# Frumkin-corrected Tafel slope for discharge of a charged ion

**Conventions.** Potentials inside the solution are measured from the bulk solution, where $\phi=0$. The outer Helmholtz plane (OHP) has the potential $\phi_2$. The electrode potential $E$ is read against a reference electrode in the bulk, with no ohmic drop, so a change $dE$ equals the change of the metal potential $\phi_M$. Reduction current is negative. The charge number $z$ carries its sign: $z=-1$ for $\mathrm{Au(CN)_2^-}$. Temperature $T$ is fixed, solutions are ideal, and no ion is specifically adsorbed.

Two quantities are used throughout:

$$g=\frac{d\phi_2}{dE},\qquad \alpha_{\rm app}=-\frac{RT}{F}\,\frac{d\ln|i|}{dE}.$$

The first is the share of a potential step that reaches the OHP. The second is the transfer coefficient read from a plot of $\ln|i|$ against $E$.

## Problem 1: How many ions wait at the OHP?

An ion of charge number $z$ has the concentration $c_s$ just outside the diffuse layer. The diffuse layer is in equilibrium. Find the concentration $c_2$ at the OHP, and evaluate $c_2/c_s$ for $z=-1$ and $z=+1$ at $\phi_2$ = −50 mV and 298 K.

### Solution

In equilibrium the electrochemical potential of the ion is the same at both places:

$$RT\ln c_s = RT\ln c_2 + zF\phi_2 .$$

The standard terms cancel, and so does the unit in which the concentrations are expressed. Hence

$$c_2=c_s\,e^{-zF\phi_2/RT}.$$

For the stated potential, $c_2/c_s$ is 0.143 for the anion and 7.01 for the cation. A negative OHP thus depletes anions and enriches cations.

## Problem 2: What slope does the Tafel plot have?

The ion is reduced from the OHP. The rate-determining step is first order in the ion and transfers one electron, with a constant transfer coefficient $0<\alpha<1$. The reverse reaction is left out. The driving potential difference is the one between metal and OHP, $\phi_M-\phi_2$. Find $d\ln|i|/dE$ at fixed $c_s$.

### Solution

Let $n$ electrons be consumed per ion in the overall reaction. The rate law is

$$|i| = nFk\,c_2\,e^{-\alpha F(E-\phi_2)/RT}.$$

The constant offset between $E$ and $\phi_M$ has been absorbed in the rate constant $k$. Insert $c_2$ from Problem 1:

$$|i| = nFk\,c_s\,\exp\!\left\{-\frac{F}{RT}\big[\alpha E+(z-\alpha)\phi_2\big]\right\}.$$

The potential $\phi_2$ enters twice. It sets the ion concentration, which gives the term with $z$, and it is subtracted from $\phi_M$ in the driving potential difference, which gives the term with $-\alpha$. Take the logarithm and differentiate with $c_s$, $k$ and $\alpha$ fixed:

$$\boxed{\frac{d\ln|i|}{dE}=-\frac{F}{RT}\left[\alpha+(z-\alpha)\frac{d\phi_2}{dE}\right]}$$

In terms of the quantities defined at the top,

$$\alpha_{\rm app}=\alpha+(z-\alpha)\,g .$$

The Tafel slope in volts per decade follows wherever $\alpha_{\rm app}\neq0$:

$$b=\frac{dE}{d\log_{10}|i|}=-\frac{RT\ln 10}{\alpha_{\rm app}F}.$$

What remains is to find $g$.

## Problem 3: How much charge does the diffuse layer hold?

The solution contains a 1:1 electrolyte of total concentration $c$ and has the permittivity $\varepsilon=\varepsilon_r\varepsilon_0$. Ions are point charges and the electrode is flat. A monovalent discharging ion is counted in $c$; the charge of a discharging ion with another $z$ is left out. Find the charge per area on the metal, $\sigma$, as a function of $\phi_2$, and the diffuse-layer capacitance $C_D=d\sigma/d\phi_2$.

### Solution

Write $u=F\phi/RT$. By the Boltzmann factor of Problem 1, the charge density is

$$\rho=Fc\,(e^{-u}-e^{u})=-2Fc\sinh u .$$

Poisson's equation $\phi''=-\rho/\varepsilon$ becomes

$$u''=\kappa^2\sinh u,\qquad \kappa^2=\frac{2F^2c}{\varepsilon RT}.$$

Multiply by $u'$ and integrate from the bulk, where $u=u'=0$:

$$\tfrac12u'^2=\kappa^2(\cosh u-1)=2\kappa^2\sinh^2(u/2).$$

The potential decays away from the electrode, so the root to take is $u'=-2\kappa\sinh(u/2)$.

The metal carries the opposite of the charge in the diffuse layer. Integrating Poisson's equation from the OHP at $x_2$ to the bulk gives

$$\sigma=-\int_{x_2}^{\infty}\rho\,dx=-\varepsilon\phi'(x_2).$$

With $u_2=F\phi_2/RT$ this is

$$\sigma=\frac{2RT}{F}\,C_0\sinh\frac{u_2}{2},\qquad C_0=\varepsilon\kappa=F\sqrt{\frac{2\varepsilon c}{RT}} .$$

Differentiation with respect to $\phi_2$ yields

$$C_D=C_0\cosh\frac{u_2}{2}.$$

So $C_0$ is the smallest value of $C_D$, reached at $\phi_2=0$, and it grows as $\sqrt c$.

## Problem 4: What share of a potential step reaches the OHP?

Between metal and OHP there is no charge, and this compact layer has a constant capacitance $C_H$. Let $E_z$ be the potential of zero charge. Find $g$ and its dependence on $c$ and on $E$.

### Solution

At zero charge both $\sigma$ and $\phi_2$ vanish, so the compact layer obeys

$$\sigma=C_H(E-E_z-\phi_2).$$

Differentiate with respect to $E$, using $d\sigma/dE=C_D\,g$:

$$C_D\,g=C_H(1-g)\quad\Rightarrow\quad g=\frac{C_H}{C_H+C_D}.$$

This is the voltage divider of two capacitors in series, and $0<g<1$.

To evaluate $C_D$ at a chosen $E$, equate the two expressions for $\sigma$. With $y=F(E-E_z)/RT$ and $r=C_0/C_H$,

$$y=u_2+2r\sinh\frac{u_2}{2}.$$

The right side rises steadily with $u_2$, so each $E$ has one $u_2$.

**Dependence on $E$.** At fixed $c$, a larger $|E-E_z|$ means a larger $|u_2|$, hence a larger $C_D$ and a smaller $g$.

**Dependence on $c$.** Keep $E$ fixed and raise $c$, so that $r$ rises. Let $Y=|y|$ and $v=|u_2|$. For $Y>0$, the equation $Y=v+2r\sinh(v/2)$ forces $v$ to fall. The quantity $s=r\sinh(v/2)=(Y-v)/2$ then rises, and so does

$$\frac{C_D}{C_H}=r\cosh\frac v2=\sqrt{r^2+s^2}.$$

For $Y=0$ the ratio is $r$ itself. In both cases $g$ falls as $c$ rises. For a 1:1 electrolyte $c$ is the ionic strength, so this is how ionic strength enters the Tafel slope.

## Problem 5: When does the slope change sign?

Combine Problems 2 and 4. Find the condition under which an anion has $\alpha_{\rm app}<0$, and locate the potential of the resulting current minimum.

### Solution

Insert $g$ into $\alpha_{\rm app}=\alpha+(z-\alpha)g$ and bring everything over one denominator:

$$\alpha_{\rm app}=\frac{z\,C_H+\alpha\,C_D}{C_H+C_D}.$$

The apparent coefficient is a mean of $z$ and $\alpha$, weighted with the two capacitances. Two limits at fixed $E$ follow:

- As $c\to\infty$, $C_D/C_H\geq r\to\infty$ and $\alpha_{\rm app}\to\alpha$.
- As $c\to0$, $v$ stays below $Y$ while $r\to0$. Then $C_D/C_H\to0$ and $\alpha_{\rm app}\to z$.

For $z\geq1$ the mean lies above $\alpha$. For an anion it lies below $\alpha$, and it is negative when

$$C_D<\frac{|z|\,C_H}{\alpha}.$$

Since $C_D\geq C_0$, this can happen if $C_0<|z|C_H/\alpha$. Squaring and solving for the concentration gives the condition $c<c^*$ with

$$c^*=\frac{z^2RT\,C_H^2}{2\varepsilon F^2\alpha^2}.$$

Now let $c<c^*$ and move $E$ from $E_z$ in the negative direction. At first $\alpha_{\rm app}<0$, and $|i|$ falls although the electrode becomes more reducing. $C_D$ grows along the way, and when it reaches $|z|C_H/\alpha$ the slope is zero. Beyond that point $|i|$ rises. The minimum therefore lies at

$$u^*=-2\,\mathrm{arcosh}\frac{|z|\,C_H}{\alpha C_0},\qquad
E^*-E_z=\frac{RT}{F}\left[u^*+2r\sinh\frac{u^*}{2}\right].$$

## Problem 6: $\mathrm{Au(CN)_2^-}$ on gold in dilute phosphate

The reaction is $\mathrm{Au(CN)_2^-}+e^-\to\mathrm{Au}+2\,\mathrm{CN^-}$. The bath contains $\mathrm{KH_2PO_4}$ and some $\mathrm{KAu(CN)_2}$. The model treats both as fully dissociated 1:1 salts with total concentration $c$; further acid–base reactions and the charge of the released cyanide are left out.

Bath A has $c$ = 5 mol/m³ and bath B has $c$ = 100 mol/m³, where 1 mol/m³ is 1 mmol/L. Both contain the same bulk concentration of the gold complex. Its depletion by the current is left out, so $c_s$ equals this concentration in both baths and at every potential. The values of $k$ and $E_z$ are also the same in both. The temperature is 298 K. Assumed model parameters are $\alpha$ = 0.5, $C_H$ = 0.2 F/m² and $\varepsilon_r$ = 78. Potentials are counted from $E_z$, so no value of $E_z$ is needed.

1. Does either bath show a current minimum, and where?
2. Find $\alpha_{\rm app}$ and $b$ at $E-E_z$ = −0.1 V and −0.5 V.
3. By what factor does the current differ between the baths at equal $E$?
4. How is $\alpha$ recovered from a measured slope?

### Solution

**1. Current minimum.** With $z=-1$ the threshold is $c^*$ = 30.8 mol/m³. Bath A lies below it and bath B above it. In bath A, $C_0$ is 0.161 F/m², and the minimum of $|i|$ lies at $\phi_2$ = −80.1 mV, which corresponds to $E^*-E_z$ = −174 mV. In bath B, $C_0$ is 0.720 F/m², and $|i|$ rises at every step in the negative direction.

**2. Slopes.** For each state, solve $y=u_2+2r\sinh(u_2/2)$ for $u_2$. Then compute $C_D$, $g$ and

$$\alpha_{\rm app}=\frac{\alpha C_D-C_H}{C_H+C_D}=\alpha-(1+\alpha)g .$$

| Bath | $E-E_z$ (V) | $\phi_2$ (mV) | $g$ | $\alpha_{\rm app}$ | $b$ (mV/decade) |
|---|---|---|---|---|---|
| A | −0.1 | −51.4 | 0.446 | −0.169 | 350 |
| A | −0.5 | −146 | 0.126 | 0.311 | −190 |
| B | −0.1 | −21.3 | 0.203 | 0.195 | −304 |
| B | −0.5 | −80.0 | 0.101 | 0.349 | −169 |

Without the diffuse-layer terms, $b$ would be −118 mV/decade in all four rows. The first row has the opposite sign because its potential lies between $E_z$ and the minimum. In the other rows the curve has the usual direction, but it is flatter: more potential is needed per decade of current. There are two reasons. A step in the negative direction makes $\phi_2$ more negative, which expels the anion from the OHP and also takes away part of the driving potential difference.

**3. Effect of ionic strength on the current.** At equal $E$ and $c_s$, the rate law of Problem 2 leaves

$$\frac{|i|_B}{|i|_A}=\exp\big[(1+\alpha)(u_{2,B}-u_{2,A})\big].$$

The factor is 5.81 at the first potential and 47.2 at the second. Added phosphate raises the current here without any change in the amount of gold complex, because $\phi_2$ is less negative in bath B.

Bath A (5 mol/m³) is compared with bath B (100 mol/m³) through the current as a function of $E-E_z$, divided by its value at $E_z$, which is the same in both baths. The temperature is 298 K, with $\alpha$ = 0.5, $C_H$ = 0.2 F/m² and $\varepsilon_r$ = 78 held fixed. Going in the negative direction from $E_z$, the current in bath A first falls to its minimum and then rises, while that in bath B rises throughout, and the gap between them widens.

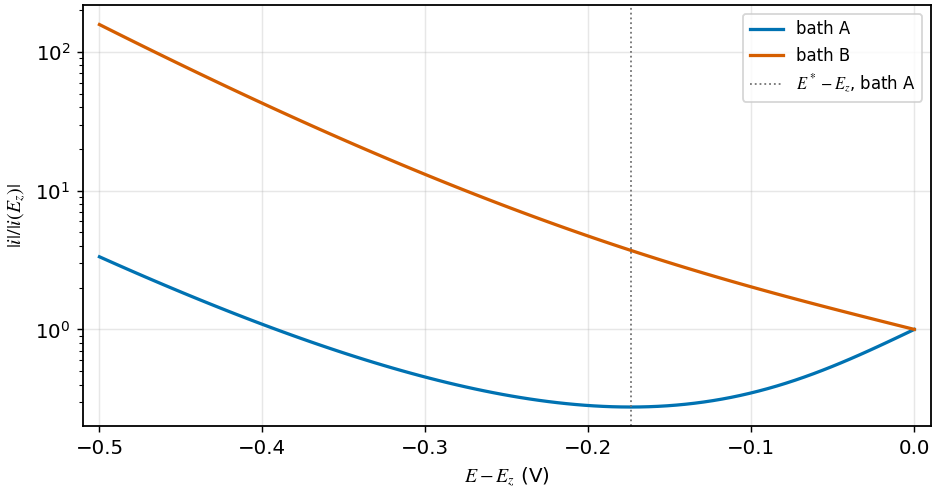

**4. Recovering $\alpha$.** Solve $\alpha_{\rm app}=\alpha(1-g)+zg$ for $\alpha$:

$$\alpha=\frac{\alpha_{\rm app}-z\,g}{1-g}=\frac{\alpha_{\rm app}+g}{1-g}.$$

For bath A at the second potential, the apparent value 0.311 and the share 0.126 return $\alpha$ = 0.500, the value put into the model. The same correction can be made on a whole curve. The rate law gives

$$\ln|i|+\frac{zF\phi_2}{RT}=\text{const}-\frac{\alpha F}{RT}(E-\phi_2),$$

so the left side plotted against $E-\phi_2$ is a straight line of slope $-\alpha F/RT$. Within the model, the lines of baths A and B coincide, since $k$ and $c_s$ are the same in both.